## Question

Equal lines and spaces of period $P$ are written by an electron beam in a negative-tone resist. The forward blur is Gaussian with standard deviation $s$, the backscatter ratio is $b$ and the resist contrast is $\gamma$.

(a) Find the Fourier series of the absorbed dose.
(b) Find the contrast between line centre and space centre, and its fundamental part $M$.
(c) Find the contrast $m$ that the resist requires.
(d) Derive the minimum period when the fundamental dominates.
(e) State when this result may be used, by comparing it with the full series.
(f) Evaluate it for a model layer of hydrogen silsesquioxane on a tungsten film, treated as a negative-tone resist. The parameters are an assumed blur $s$ = 5 nm, an assumed backscatter ratio $b$ = 0.9, an assumed backscatter range $w$ = 500 nm and an assumed resist contrast $\gamma$ = 3.

## Premises and conventions

1. The lines are infinitely long and the array is infinitely wide. The coordinate $x$ runs across the lines, with $x=0$ at a line centre. The incident dose is $D$ on each line, of width $P/2$, and zero in each space.
2. The absorbed energy does not vary with depth in the resist. Its point-spread function is
$$f(r)=\frac{1}{1+b}\left[\frac{e^{-r^2/2s^2}}{2\pi s^2}+b\,\frac{e^{-r^2/2w^2}}{2\pi w^2}\right].$$
Here $s$ and $w$ are standard deviations, and $b$ is the ratio of backscattered to forward-deposited energy. The integral of $f$ over the plane is 1, so a large uniformly exposed area has absorbed dose $E=D$.
3. The backscatter range satisfies $w\ge P$.
4. The fraction of resist thickness that remains after development is
$$t(E)=\begin{cases}0,&E\le E_0\\ \gamma\log_{10}(E/E_0),&E_0<E<E_1\\ 1,&E\ge E_1\end{cases}\qquad E_1=E_0\,10^{1/\gamma}.$$
5. A pattern counts as resolved if some dose $D$ gives $t=1$ at the line centre and $t=0$ at the space centre.

## Solution

### (a) Fourier series of the absorbed dose

The incident pattern is even in $x$ and has mean $D/2$. Its cosine coefficient of order $k\ge1$ is
$$a_k=\frac{2D}{P}\int_{-P/4}^{P/4}\cos\frac{2\pi kx}{P}\,dx=\frac{2D}{\pi k}\sin\frac{\pi k}{2}.$$
This vanishes for even $k$. For $k=2n+1$ it equals $2D(-1)^n/[\pi(2n+1)]$.

The pattern does not depend on the coordinate along the lines. Integrating each two-dimensional Gaussian along that coordinate leaves a normalised one-dimensional Gaussian $G_\sigma$ with the same standard deviation, $\sigma=s$ or $\sigma=w$.

The partial sums of the square-wave series are bounded, and they converge to the incident dose except at the line edges. By dominated convergence, the series may therefore be convolved with $G_\sigma$ term by term. For each term,
$$\int_{-\infty}^{\infty}G_\sigma(v)\cos[K(x-v)]\,dv=e^{-K^2\sigma^2/2}\cos Kx,$$
because the part odd in $v$ integrates to zero and the even part is the Fourier transform of a Gaussian. With $K=2\pi k/P$ the damping factor is $e^{-2\pi^2k^2\sigma^2/P^2}$.

Define
$$q=e^{-2\pi^2s^2/P^2},\qquad q_w=e^{-2\pi^2w^2/P^2}.$$
The absorbed dose is then
$$E(x)=\frac D2+\frac{2D}{\pi(1+b)}\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\left[q^{(2n+1)^2}+b\,q_w^{(2n+1)^2}\right]\cos\frac{2\pi(2n+1)x}{P}.$$
Backscatter leaves the mean at $D/2$ and divides the forward modulation by $1+b$.

### (b) Contrast and its fundamental part

Define the contrast between line centre and space centre as
$$C=\frac{E(0)-E(P/2)}{E(0)+E(P/2)}.$$
Every cosine in the series is $+1$ at $x=0$ and $-1$ at $x=P/2$. Hence $E(0)+E(P/2)=D$, and
$$E(0)=\frac D2(1+C),\qquad E(P/2)=\frac D2(1-C).$$
With the function
$$S(q)=\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\,q^{(2n+1)^2},$$
the contrast is
$$C=\frac{4}{\pi(1+b)}\left[S(q)+b\,S(q_w)\right].$$

For $0<q<1$ the terms of $S$ alternate in sign and decrease in magnitude. The alternating-series bounds give
$$q-\frac{q^9}{3}<S(q)<q.$$

Premise 3 gives $q_w\le e^{-2\pi^2}$, which is 2.68 × 10⁻⁹. The backscatter term, relative to the forward term, is therefore smaller than
$$\frac{b\,e^{-2\pi^2}}{q\,(1-q^8/3)}.$$
This term is now set to zero, which means that the backscattered energy is treated as a uniform background:
$$C=\frac{4}{\pi(1+b)}\,S(q).$$
Keeping only the first term of $S$ gives the fundamental modulation
$$M=\frac{4}{\pi}\,\frac{e^{-2\pi^2s^2/P^2}}{1+b}.$$

### (c) Contrast required by the resist

Premise 5 demands $E(0)\ge E_1$ and $E(P/2)\le E_0$. The absorbed dose is positive everywhere, so $C<1$, and the two demands become
$$\frac{2E_1}{1+C}\le D\le\frac{2E_0}{1-C}.$$
A suitable dose exists if and only if the lower bound does not exceed the upper bound. With $\rho=E_1/E_0=10^{1/\gamma}$ this condition reads
$$\rho(1-C)\le 1+C.$$
Solving for $C$ gives $C\ge m$, where
$$m=\frac{\rho-1}{\rho+1}=\frac{10^{1/\gamma}-1}{10^{1/\gamma}+1}=\tanh\frac{\ln 10}{2\gamma}.$$
The last form follows on dividing numerator and denominator by $\rho^{1/2}=e^{\ln10/(2\gamma)}$. A larger $\gamma$ lowers the required contrast.

At the limit $C=m$ the two dose bounds coincide. Since $1-m=2/(\rho+1)$, the single dose that works is
$$D=(1+\rho)E_0=E_0+E_1.$$

### (d) Minimum period when the fundamental dominates

When the fundamental dominates, $C$ is replaced by $M$, and the requirement is $M\ge m$:
$$e^{-2\pi^2s^2/P^2}\ge\frac{\pi m(1+b)}{4}.$$
The left side is less than 1 for every finite period, so a solution requires $\pi m(1+b)<4$. Taking logarithms and reversing the sign gives
$$\frac{2\pi^2s^2}{P^2}\le\Lambda,\qquad \Lambda=\ln\frac{4}{\pi m(1+b)}>0.$$
Both sides are positive, so the inequality can be solved for $P$:
$$\boxed{P\ge P_1=\pi s\sqrt{\frac{2}{\ln\left[4/(\pi m(1+b))\right]}}}$$

The minimum period is proportional to the blur at fixed $m$ and $b$. Its dependence on backscatter follows from $\ln P_1=\text{const}-\tfrac12\ln\Lambda$ and $\partial\Lambda/\partial b=-1/(1+b)$:
$$\frac{\partial\ln P_1}{\partial b}=\frac{1}{2(1+b)\Lambda}>0.$$
A uniform background thus raises the minimum period, although it carries no modulation itself.

### (e) Comparison with the full series

**Direction of the error.** Since $S(q)<q$, the contrast obeys $C<M$. The condition $M\ge m$ is therefore necessary for $C\ge m$, but not sufficient. The period $P_1$ is a lower bound on the period $P_*$ at which the full contrast equals $m$.

**Size of the error.** The bounds on $S$ give
$$0<\frac{M-C}{M}=1-\frac{S(q)}{q}<\frac{q^8}{3}.$$
The fundamental dominates to within a relative contrast tolerance $\varepsilon$ if $q^8\le3\varepsilon$. At $P=P_1$ the value to insert is $q_1=\pi m(1+b)/4$.

**Existence of a limit.** Within its interval of convergence the power series $S$ may be differentiated term by term:
$$\frac{dS}{dq}=\sum_{n=0}^{\infty}(-1)^n(2n+1)\,q^{4n(n+1)}=\prod_{k=1}^{\infty}\left(1-q^{8k}\right)^3>0.$$
The second equality is Jacobi's identity
$$\sum_{n\ge0}(-1)^n(2n+1)z^{n(n+1)/2}=\prod_{k\ge1}(1-z^k)^3,\qquad |z|<1,$$
with $z=q^8$. Hence $S$ increases with $q$, and $q$ increases with $P$. As $q\to1$, Abel's theorem and the Leibniz series give $S\to\pi/4$. With the backscatter treated as a uniform background, the full contrast therefore rises steadily with period from 0 towards $1/(1+b)$ and never reaches that value. A finite $P_*$ exists if and only if
$$m(1+b)<1.$$
This is stricter than the condition $m(1+b)<4/\pi$ found in part (d). For $1\le m(1+b)<4/\pi$ the boxed formula returns a finite period, yet no period resolves the pattern while the backscatter is treated as a uniform background. The formula must not be used there.

The full contrast $C$ levels off towards $1/(1+b)$, while its fundamental part $M$ rises past that value. Both are plotted against the period for $s$ = 5 nm and $b$ = 0.9, with the backscatter treated as a uniform background. The contrast $m$ required at $\gamma$ = 3 is reached where the two curves still nearly coincide, but a requirement between $1/(1+b)$ and $4/[\pi(1+b)]$ would be met by $M$ alone.

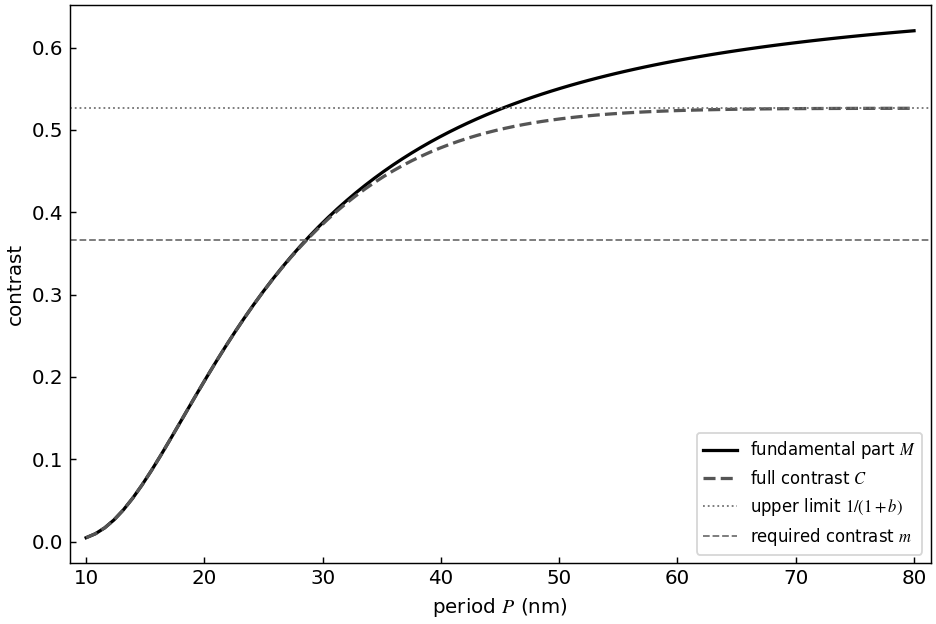

### (f) Numerical illustration

The values below belong to the model with the assumed parameters. They are not measured properties of hydrogen silsesquioxane or tungsten.

**Resist requirement.** The dose ratio is $\rho=10^{1/\gamma}$ = 2.15, so the required contrast is $m$ = 0.366.

**Existence.** The product $m(1+b)$ is 0.695. It is below 1, so a finite limit exists.

**Minimum period.** The logarithm is $\Lambda$ = 0.605. The boxed formula gives

$P_1$ = 28.56 nm,

which corresponds to lines and spaces of 14.3 nm each.

**Check on the fundamental.** At this period $q_1$ = 0.546. The contrast shortfall relative to $M$ is below $q_1^8/3$ = 0.00264. Solving $C=m$ with the full series gives $P_*$ = 28.63 nm, which exceeds $P_1$ by 0.22 percent.

**Check on the uniform background.** The range $w$ exceeds both periods, as premise 3 requires. The bound from part (b) on the relative backscatter modulation is 4.4 × 10⁻⁹ at $P_1$.

**Dose at the limit.** At $P_*$ the single working dose is $D=(1+\rho)E_0$, or 3.15 times $E_0$.

**Cost of backscatter.** With the same blur and resist contrast but $b=0$, the boxed formula gives 19.9 nm. In this model the backscattered background raises the fundamental limit by 8.67 nm.